Nitrogen uptake from NO through an existing oxide

Model and conventions

A deposited SiO₂ film of thickness X covers the flat sidewall of a silicon carbide trench MOSFET. NO dissolves at the outer oxide surface, diffuses to the SiO₂/SiC interface and reacts there. The coordinate x runs from the outer surface (x = 0) to the interface (x = X), and the flux J is positive towards the interface.

The premises are these:

• The dissolved concentration at x = 0 is held at C*, in molecules per volume, along the whole sidewall.
• X and the diffusivity D of NO are constant, and NO is neither made nor consumed inside the oxide.
• The concentration profile is quasi-steady, so J is the same at every x.
• The interface has N_s equivalent sites per area. Each reacting NO fills one site with one nitrogen atom, and filled sites stay filled.
• The filled fraction is y, with y = 0 at t = 0.
• The bare interface consumes NO at the rate kC_i per area, where C_i is the dissolved concentration at x = X. The constant k has the unit of a velocity.

The task is to find y(t) for X = 100 nm at 1250 °C. The model parameters at this temperature are assumed: D = 5 × 10⁻⁹ cm²/s, k = 10⁻⁴ cm/s, C* = 5 × 10¹⁵ cm⁻³ and N_s = 5 × 10¹⁴ cm⁻². The numerical results below therefore belong to this model.

A wrong attempt

The following derivation contains an error, and its answer is wrong.

With a constant flux, Fick's law gives a linear profile and

J = D(C* − C_i)/X.

The interface consumes what arrives:

J = kC_i.   (W)

Equating the two expressions gives C_i = C*/(1 + kX/D), and hence

J = C*/(X/D + 1/k).

Every molecule that arrives fills a site, so N_s dy/dt = J. The right-hand side is constant, and integration from y = 0 gives

y = t/τ, with τ = N_s(X/D + 1/k)/C*.   (wrong answer)

For the model sidewall τ = 1200 s. An exposure of 900 s would then fill a fraction 0.750 of the sites.

The symptom

The wrong answer grows without bound. It reaches y = 1 at t = τ and continues with the same slope. At 1800 s it gives y = 1.500, which means 7.50 × 10¹⁴ nitrogen atoms per cm² on an interface that has 5 × 10¹⁴ sites per cm². A fraction of filled sites cannot exceed 1.

The flux shows the same fault without any numbers. At y = 1 no empty site is left, so the uptake must vanish, yet the attempt still has J = C*/(X/D + 1/k) > 0.

The initial slope does not reveal the error. At y = 0 the interface is bare, line (W) holds, and the rate 1/τ is correct at that instant.

The faulty line

Line (W) uses the rate of the bare interface at all times. When a fraction y is filled, N_s(1 − y) sites per area remain. First-order filling means that the rate is proportional to this number as well as to C_i. Since the rate must equal kC_i at y = 0, the line has to read

J = k(1 − y)C_i.

The mended derivation

Fick's law is unchanged. The balance at the interface is now

D(C* − C_i)/X = k(1 − y)C_i.

Solving for the interface concentration gives

C_i = C*/[1 + (kX/D)(1 − y)].

Inserting this in the reaction rate gives

N_s dy/dt = J = C*/{X/D + 1/[k(1 − y)]}.

The denominator is a sum of two resistances in series. The diffusion resistance X/D is constant, while the reaction resistance 1/[k(1 − y)] grows as sites fill. Separating the variables,

{X/D + 1/[k(1 − y)]} dy = (C*/N_s) dt,

and integrating from y = 0 at t = 0 gives the result:

Xy/D − ln(1 − y)/k = C*t/N_s.

The derivative of the left-hand side with respect to y is X/D + 1/[k(1 − y)], which is positive for 0 ≤ y < 1. The left-hand side rises from 0 at y = 0 without bound as y → 1. Each finite time t ≥ 0 therefore has one solution, and that solution lies below 1. The symptom is gone.

An explicit form follows with the dimensionless quantities a = kX/D and s = kC*t/N_s. Multiplying the result by k gives

ay − ln(1 − y) = s.

With u = 1 − y this becomes ln u + au = a − s, or (au)exp(au) = a exp(a − s). The principal branch W of the Lambert function, defined by W(z)exp[W(z)] = z, then gives

y = 1 − W(a exp(a − s))/a.

Consistency of the quasi-steady premise

A linear profile between C* and C_i holds X(C* + C_i)/2 molecules per area. As C_i rises, this store grows at the rate (X/2) dC_i/dt. Dividing by the flux N_s dy/dt gives

(X/2N_s) dC_i/dy = (C*X/2N_s) a/[1 + a(1 − y)]² ≤ aC*X/(2N_s).

For the model sidewall the upper bound is 1.0 × 10⁻⁵. This is the largest share of the interface flux that the changing store could take up, so the constant-flux premise is consistent with the solution.

The size of the error

Here a = 0.200. Since a < 1, the reaction resistance exceeds the diffusion resistance at every filling, and the slip alters the larger of the two terms. The filled fractions are:

Time (s) | Wrong y | Mended y
300 | 0.250 | 0.225
900 | 0.750 | 0.546
1800 | 1.500 | 0.806

At 900 s the wrong answer is too large by a factor of 1.37. In nitrogen density it gives 3.75 × 10¹⁴ cm⁻² in place of 2.73 × 10¹⁴ cm⁻².

The error can also be stated as a time. To reach a chosen fraction y, the wrong answer asks for t_w = τy, while the mended result asks for

t = (N_s/C*)[Xy/D − ln(1 − y)/k].

The difference is

t − t_w = [N_s/(kC*)][−ln(1 − y) − y].

The series −ln(1 − y) = y + y²/2 + y³/3 + … shows that the bracket is positive for 0 < y < 1. The slip thus predicts too short an exposure for every such target. The bracket begins with y²/2, which is why the two answers share their initial slope.

The filled fraction y is plotted against the exposure time t for both answers, with X = 100 nm, D = 5 × 10⁻⁹ cm²/s, k = 10⁻⁴ cm/s, C* = 5 × 10¹⁵ cm⁻³ and N_s = 5 × 10¹⁴ cm⁻² held fixed. The curves leave the origin with the same slope, but the wrong one runs straight through y = 1 at t = 1200 s, while the mended one bends over and stays below 1. The horizontal gap between them at a given y is the missing time t − t_w.

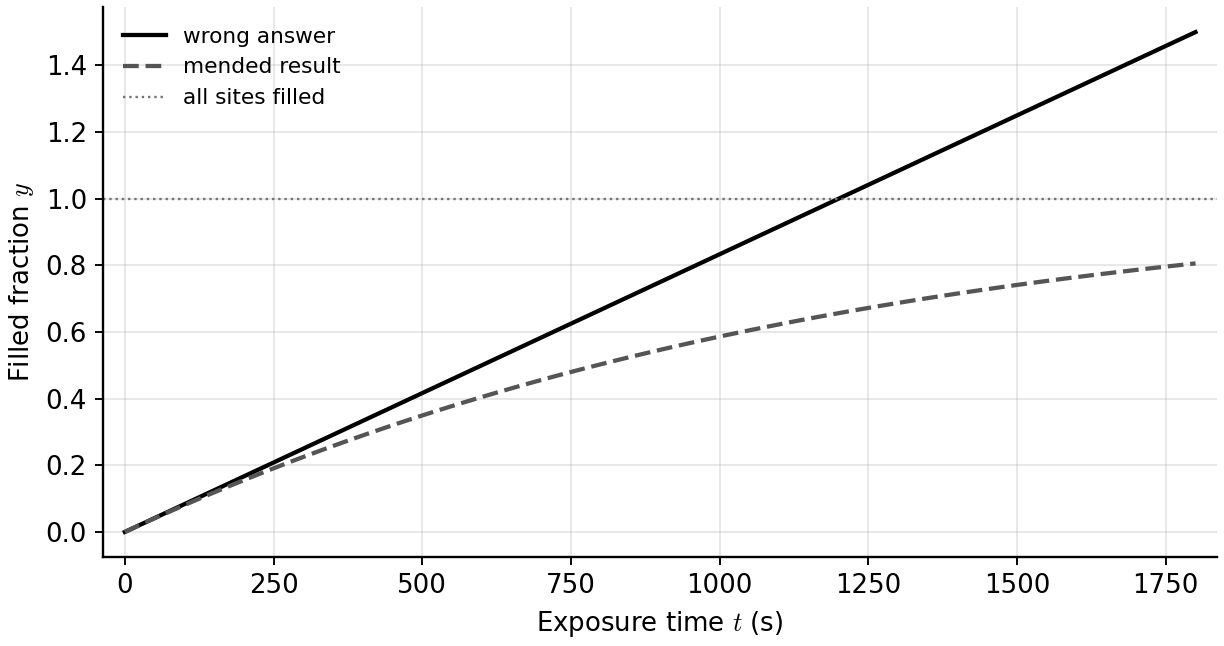

For a target of y = 0.9, the wrong answer gives 1080 s and the mended result gives 2480 s. An exposure planned with the wrong answer would stop 1400 s too early and leave the filled fraction at 0.616.

The oxide thickness cancels from t − t_w. At fixed D, k, C* and N_s, a thicker oxide lengthens both predicted times by the same amount, (N_s/C*)y ΔX/D for an added thickness ΔX. The missing time stays the same, and its share of the total exposure falls.